# Counterdoping depth from an airborne boron dose

## The dose and the sealed interface

**Student:** A wafer of n-type silicon stands in cleanroom air, collects some boron, is covered with an epitaxial layer and is heated. I am supposed to get the depth of the p-type region from a single logarithm. But diffusion has infinitely many degrees of freedom. How can so little be enough?

**Lecturer:** We will solve the problem with one basis function, check that nothing is left over in the equation, and then compare with the solution for an arbitrary starting layer. First the premises. The air holds an assumed number $n_a$ of boron atoms per unit volume, whatever molecules carry them. They stick to the wafer with a constant flux $v_d n_a$, where $v_d$ is an assumed deposition velocity. After an exposure time $t_a$ the dose, in atoms per unit area, is

$$S=v_d\,n_a\,t_a. \tag{1}$$

We suppose that all of it is trapped at the interface when the overlayer grows, and that none of it moves before the anneal begins at $t=0$.

**Student:** And then half of it diffuses into the overlayer.

**Lecturer:** In this model the overlayer is an impermeable barrier, which neither takes up boron nor lets it pass. The silicon fills $x\ge 0$, and I call the interface at $x=0$ the sealed surface. A thick substrate means that $x$ extends to infinity. The boron concentration $C(x,t)$ obeys Fick's law with a constant diffusivity $D$, with no drift and no trapping in the bulk:

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^{2}C}{\partial x^2},\qquad \frac{\partial C}{\partial x}\bigg|_{x=0}=0. \tag{2}$$

Both $C$ and its gradient vanish at great depth. Integrate (2) over $x$. The right side gives the difference of the fluxes at the two ends, which is zero, so at every time

$$\int_0^\infty C(x,t)\,dx=S. \tag{3}$$

**Student:** That describes atoms. What do you mean by p-type?

**Lecturer:** I assume full activation, so that each boron atom is one acceptor. The donors have a uniform density $N_d$ and stay where they are. By convention a point is p-type when $C>N_d$. The junction is the metallurgical one, the depth at which the net doping $C-N_d$ changes sign.

## One basis function

**Student:** Then take one fixed shape and let its amplitude change with time. That is the smallest model I can think of.

**Lecturer:** Equation (3) would fix that amplitude, and nothing would move. The shape has to be allowed to stretch. Take one Gaussian with an amplitude $A(t)$ and a width parameter $q(t)$, which is an area:

$$C(x,t)=A(t)\,\exp\!\left[-\frac{x^2}{4q(t)}\right]. \tag{4}$$

It is even in $x$, so its slope vanishes at the barrier for any $A$ and $q$.

**Student:** Two unknown functions of time cannot satisfy an equation at every depth. You will have to settle for some average.

**Lecturer:** Let us see what the equation demands. With a dot for the time derivative, the two sides of (2), each divided by $C$, are

$$\frac{1}{C}\frac{\partial C}{\partial t}=\frac{\dot A}{A}+\frac{\dot q}{4q^2}\,x^2,$$

$$\frac{D}{C}\frac{\partial^{2}C}{\partial x^2}=-\frac{D}{2q}+\frac{D}{4q^2}\,x^2 .$$

Each is a constant plus a multiple of $x^2$. They agree at every depth when those two coefficients agree:

$$\dot q=D,\qquad \frac{\dot A}{A}=-\frac{D}{2q}. \tag{5}$$

That makes two conditions for two unknowns, with no remainder. The one-function model therefore solves (2) exactly.

**Student:** You still have (3) to satisfy. That is a third condition.

**Lecturer:** It fixes a constant of integration. The first of equations (5) gives $q=q_0+Dt$. The second then reads $\dot A/A=-\dot q/(2q)$, so $A\sqrt q$ is constant. The integral of (4) over the half-line is $A\sqrt{\pi q}$, which is thus constant too, and we set it equal to $S$. For boron that starts as a sheet at the interface we let $q_0\to0$ and obtain

$$C_G(x,t)=C_s\,\exp\!\left(-\frac{x^2}{4Dt}\right),\qquad C_s=\frac{S}{\sqrt{\pi Dt}}. \tag{6}$$

Here $C_s$ is the concentration at the sealed surface.

**Student:** It diverges at $t=0$. Why should I accept that as the right starting condition?

**Lecturer:** Ask where the atoms are. The fraction of the dose that lies deeper than any fixed depth $a>0$ is

$$\frac1S\int_a^\infty C_G\,dx=\operatorname{erfc}\!\left(\frac{a}{2\sqrt{Dt}}\right),$$

and this tends to zero as $t\to0$, while the total remains $S$. That is what a sheet of dose $S$ on the silicon side of the barrier means.

**Student:** And where did all the other degrees of freedom go?

**Lecturer:** They are contained in (6). The modes of (2) with zero slope at the barrier are $\cos kx$, and each decays as $e^{-Dk^2t}$. The cosine transform of the sheet, $\int_0^\infty C\cos kx\,dx$, equals $S$ for every wavenumber $k$. The inverse transform gives

$$C(x,t)=\frac{2}{\pi}\,S\int_0^\infty e^{-Dk^2t}\cos kx\,dk=\frac{S}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.$$

The whole continuum of fixed modes adds up to our one stretching function.

## The junction and its threshold

**Student:** So now I set $C_G=N_d$ and take the logarithm.

**Lecturer:** Yes. Give the logarithm a name:

$$L=\ln\frac{C_s}{N_d}=\ln\frac{S}{N_d\sqrt{\pi Dt}}. \tag{7}$$

The condition $C_G=N_d$ becomes $x^2/(4Dt)=L$. For $L>0$ it has one positive root, the junction depth

$$x_j=2\sqrt{Dt\,\ln\frac{S}{N_d\sqrt{\pi Dt}}}\,. \tag{8}$$

Since $C_G$ decreases with depth, the silicon is p-type for $0\le x<x_j$ and n-type beyond.

**Student:** For a small dose the logarithm is negative and your depth is imaginary. That looks like a defect of the formula.

**Lecturer:** It means that $C_G=N_d$ has no solution. The largest value of $C_G$ is $C_s$, and if that does not exceed $N_d$, no point is p-type. So no p-type surface remains when

$$S\le S_c=N_d\sqrt{\pi Dt}. \tag{9}$$

At equality the surface is just compensated and the junction sits at $x=0$. Below the threshold the boron is still present, and it lowers the net donor density at the surface to $N_d-C_s$.

## A model wafer

**Student:** I would like to see the sizes.

**Lecturer:** Assume $n_a$ = 1.0 × 10⁹ cm⁻³ and $v_d$ = 0.1 cm/s, and expose the wafer for 10000 s. Give it $N_d$ = 1.0 × 10¹⁵ cm⁻³ and anneal it for 3600 s with an assumed diffusivity $D$ = 1.0 × 10⁻¹³ cm²/s. The results belong to this model wafer.

Equation (1) gives $S$ = 1.00 × 10¹² cm⁻². The length $\sqrt{Dt}$ is 190 nm, and (6) gives $C_s$ = 2.97 × 10¹⁶ cm⁻³. That is 29.7 times the donor density, so $L$ = 3.39 and the junction lies at $x_j$ = 699 nm. The threshold dose for this anneal is $S_c$ = 3.36 × 10¹⁰ cm⁻².

**Student:** Then I cut the exposure to a tenth and get a tenth of the depth.

**Lecturer:** The dose stands inside the logarithm. As long as a junction survives, dividing $S$ by ten subtracts the fixed amount $4Dt\ln10$ from $x_j^2$. Here are three exposures followed by the same anneal.

| Exposure (s) | $S$ (cm⁻²) | $C_s/N_d$ | $x_j$ (nm) |
|---|---|---|---|
| 10000 | 1.00 × 10¹² | 29.7 | 699 |
| 1000 | 1.00 × 10¹¹ | 2.97 | 396 |
| 100 | 1.00 × 10¹⁰ | 0.297 | no junction |

The first reduction leaves more than half of the depth. The second takes the dose below $S_c$ and removes the p-type layer.

**Student:** I have a simpler estimate. Each boron atom cancels one donor, so the converted depth should be $S/N_d$. That is 10000 nm, far more than your answer. Where is the rest of the boron?

**Lecturer:** Your estimate spreads the boron evenly at the concentration $N_d$. In (6) the p-type layer holds more acceptors than it needs for compensation. The excess per unit area is

$$Q=\int_0^{x_j}(C_G-N_d)\,dx=S\operatorname{erf}\sqrt L-N_dx_j .$$

Insert $N_d=Se^{-L}/\sqrt{\pi Dt}$ and $x_j=2\sqrt{DtL}$, and the dose splits into three parts:

$$1=\frac QS+2\sqrt{\frac L\pi}\,e^{-L}+\operatorname{erfc}\sqrt L . \tag{10}$$

In our wafer the first term, the excess acceptors, is 92.1 % of the dose. The second, which compensates the donors between the surface and the junction, is 6.99 %. The third lies beyond the junction and is 0.919 %. The second term is also the ratio of $x_j$ to your length $S/N_d$.

## A longer anneal

**Student:** Then I anneal for longer and put the excess to work. The junction should keep moving inward until it reaches $S/N_d$.

**Lecturer:** Look at the concentration at a fixed depth. Differentiating (6) gives

$$\frac{\partial C_G}{\partial t}=\frac{C_G}{t}\left(\frac{x^2}{4Dt}-\frac12\right).$$

At the junction the bracket equals $L-\tfrac12$. While $L>\tfrac12$ the concentration there is rising and the junction advances. But $L$ falls with time, and once $L<\tfrac12$ the junction retreats toward the barrier. It arrives there when $L=0$, at the time

$$t_c=\frac{S^2}{\pi DN_d^2}. \tag{11}$$

With $\tau=t/t_c$ we have $C_s/N_d=\tau^{-1/2}$ and $L=\tfrac12\ln(1/\tau)$. Equation (8) becomes

$$x_j=\frac{S}{N_d}\sqrt{\frac2\pi\,\tau\ln\frac1\tau}\,,\qquad 0<\tau\le1. \tag{12}$$

The turning point $L=\tfrac12$ is at $\tau=1/e$, so the greatest depth is

$$x_{\max}=\sqrt{\frac{2}{\pi e}}\;\frac{S}{N_d}. \tag{13}$$

The coefficient is 0.484. The junction never gets halfway to your estimate.

**Student:** The diffusivity has dropped out of (13). Surely a faster diffuser goes deeper.

**Lecturer:** The profile depends on $D$ and $t$ through the product $Dt$. A larger $D$ runs through the same sequence of profiles sooner, so it changes $t_c$ and leaves $x_{\max}$ as it is. For our wafer with the full dose the sequence is as follows.

| $\tau$ | $t$ (s) | $C_s/N_d$ | $x_j$ (nm) |
|---|---|---|---|
| 0.00113 | 3600 | 29.7 | 699 |
| 0.0100 | 3.18 × 10⁴ | 10 | 1710 |
| 0.100 | 3.18 × 10⁵ | 3.16 | 3830 |
| $1/e$ | 1.17 × 10⁶ | 1.65 | 4840 |
| 0.900 | 2.86 × 10⁶ | 1.05 | 2460 |
| 1 | 3.18 × 10⁶ | 1 | 0 |

Our anneal is on the advancing branch. To remove the p-type layer by dilution it would have to last 884 times as long, and on the way the junction would pass through the depth $x_{\max}$.

A single maximum, followed by a retreat to the barrier, marks each curve of the depth (8) against anneal time, drawn for the full dose $S$ = 1.00 × 10¹² cm⁻², for half of it and for a quarter, with $N_d$ = 1.0 × 10¹⁵ cm⁻³ and $D$ = 1.0 × 10⁻¹³ cm²/s held fixed. With the full dose the junction turns back at $t_c/e$, the vertical line, where it is 4840 nm deep. Each halving of the dose halves the greatest depth and removes the p-type layer in a quarter of the time, as (13) and (11) require.

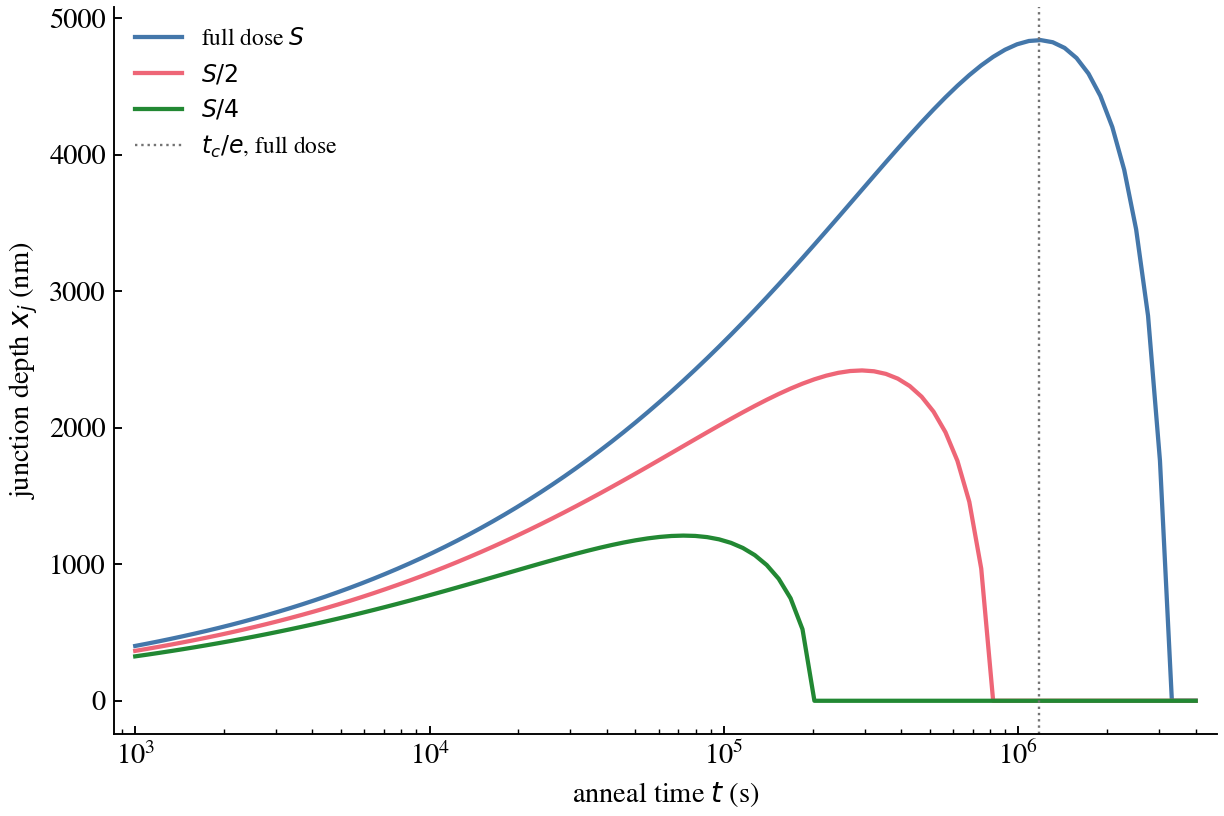

## Comparison with an arbitrary starting layer

**Student:** I still distrust the sheet. Suppose the boron is already smeared into the silicon when the anneal starts, in a shape I do not know. Your single Gaussian cannot represent every shape.

**Lecturer:** Then let the starting profile be any bounded function $f(\xi)\ge0$ with $\int_0^\infty f\,d\xi=S$. Reflect it evenly about the barrier and let it diffuse along the whole line. By symmetry the slope at $x=0$ stays zero. By the uniqueness theorem for bounded solutions of the diffusion equation, the solution of (2) is then

$$C(x,t)=\int_0^\infty G(x,\xi)\,f(\xi)\,d\xi,$$

$$G(x,\xi)=\frac{e^{-(x-\xi)^2/4Dt}+e^{-(x+\xi)^2/4Dt}}{2\sqrt{\pi Dt}}. \tag{14}$$

The two terms are the source at depth $\xi$ and its mirror image. Neither exponential exceeds 1, so $G\le1/\sqrt{\pi Dt}$ and

$$C(x,t)\le\frac{S}{\sqrt{\pi Dt}}=C_s$$

at every depth. Hence $S\le S_c$ excludes p-type silicon everywhere, whatever the starting shape.

**Student:** That rescues the threshold in one direction. What about the depth?

**Lecturer:** For that I need one more premise: the starting layer lies within $0\le\xi\le h$. Expand the squares in (14) and take out our basis function:

$$\frac{C(x,t)}{C_G(x,t)}=\int_0^h\frac{f(\xi)}{S}\;e^{-\xi^2/4Dt}\cosh\frac{x\xi}{2Dt}\;d\xi. \tag{15}$$

The weight $f/S$ is non-negative and integrates to 1, so the ratio is an average. For a lower bound use $\cosh y\ge1$ and $\xi\le h$. For an upper bound drop the factor $e^{-\xi^2/4Dt}$ and use $\cosh y\le e^{y^2/2}$, which follows term by term from the power series because $(2n)!\ge2^n\,n!$. The result is

$$e^{-h^2/4Dt}\le\frac{C}{C_G}\le\exp\frac{x^2h^2}{8D^2t^2}. \tag{16}$$

**Student:** A lumpy layer could still give several junctions.

**Lecturer:** Not once $2Dt>h^2$. For $x>0$, the inequality $\tanh y\le y$ gives

$$\frac{\partial\ln G}{\partial x}=-\frac{x}{2Dt}+\frac{\xi}{2Dt}\tanh\frac{x\xi}{2Dt}\le-\frac{x}{2Dt}\left(1-\frac{h^2}{2Dt}\right)<0 .$$

Every contribution to $C$ decreases with depth, so there is at most one junction. If also $x_j>h$, which is the same as $L>h^2/(4Dt)$, the lower bound in (16) puts the surface above $N_d$, and a junction exists. Call its depth $x_*$. Setting $C=N_d$ in (16) and taking logarithms gives

$$\frac{x_*^2}{4Dt}\left(1-\frac{h^2}{2Dt}\right)\le L\le\frac{x_*^2+h^2}{4Dt}.$$

With $x_j^2=4DtL$ this is

$$\sqrt{x_j^2-h^2}\;\le\;x_*\;\le\;\frac{x_j}{\sqrt{1-h^2/(2Dt)}}. \tag{17}$$

Both bounds tend to $x_j$ as $h\to0$. The depth from the one-function model is therefore the limit for every thin starting layer of dose $S$, and (17) limits the difference at finite thickness.

**Student:** Try it on something that looks nothing like a Gaussian.

**Lecturer:** Take a rectangular layer, $f=S/h$ for $0\le\xi\le h$. Integrating (14) gives

$$C(x,t)=\frac{1}{2}\,\frac{S}{h}\left[\operatorname{erf}\frac{h-x}{2\sqrt{Dt}}+\operatorname{erf}\frac{h+x}{2\sqrt{Dt}}\right]. \tag{18}$$

Keep the full dose and the original anneal, for which $\sqrt{2Dt}$ is 268 nm and (8) gives 698.93 nm. Solving $C=N_d$ numerically with (18), for three assumed thicknesses that meet both conditions of (17), gives these depths:

- For $h$ = 10 nm, $x_*$ = 699.06 nm, between the bounds 698.85 and 699.41 nm.
- For $h$ = 50 nm, $x_*$ = 702.36 nm, between the bounds 697.13 and 711.38 nm.
- For $h$ = 150 nm, $x_*$ = 728.60 nm, between the bounds 682.64 and 842.94 nm.

The thinnest layer puts the junction 0.020 % deeper than the sheet does, and the thickest 4.2 % deeper.

The lower bound in (16) also supplies the other direction of the threshold. The surface is p-type whenever $S>S_c\,e^{h^2/4Dt}$. For any shape confined within $h$, the dose at which the surface converts thus lies between $S_c$ and $S_c\,e^{h^2/4Dt}$. For the middle thickness that interval has a width of 1.8 % of $S_c$.

## What the barrier does

**Student:** One objection is left. If the epitaxial layer were just more silicon, my remark about half of the boron would have been right.

**Lecturer:** Yes, if that layer is thick and has the same $D$ and $N_d$. Function (4) and equations (5) still apply, but the normalisation runs over the whole line and reads $A\sqrt{\pi q}=S/2$. So $S$ is replaced by $S/2$ in (6). There are then two junctions, at

$$x=\pm2\sqrt{Dt\,(L-\ln2)},$$

with $L$ still defined by (7), and the threshold dose is twice $S_c$. With our numbers each junction would lie 623 nm from the interface, compared with 699 nm for the single junction behind the barrier. The barrier doubles the concentration at every depth in the substrate, which adds $4Dt\ln2$ to the square of the junction depth.

**Student:** So for the sealed case I need constant $D$, full activation, uniform fixed donors and a semi-infinite substrate. Then (8) gives the depth for a sheet, (17) brackets it for a thin layer, and (9) rules out conversion for any starting shape. Can I turn that into a limit on the time in air?

**Lecturer:** Combine (1) with (9). With the constant deposition flux we assumed, the silicon has no p-type region at the end of the anneal provided that

$$t_a\le\frac{N_d\sqrt{\pi Dt}}{v_d\,n_a}. \tag{19}$$

For the model wafer this allows 336 s of exposure. Halving the airborne boron concentration doubles the allowed time, as does doubling the donor density, whereas the anneal must be made four times as long to gain the same factor.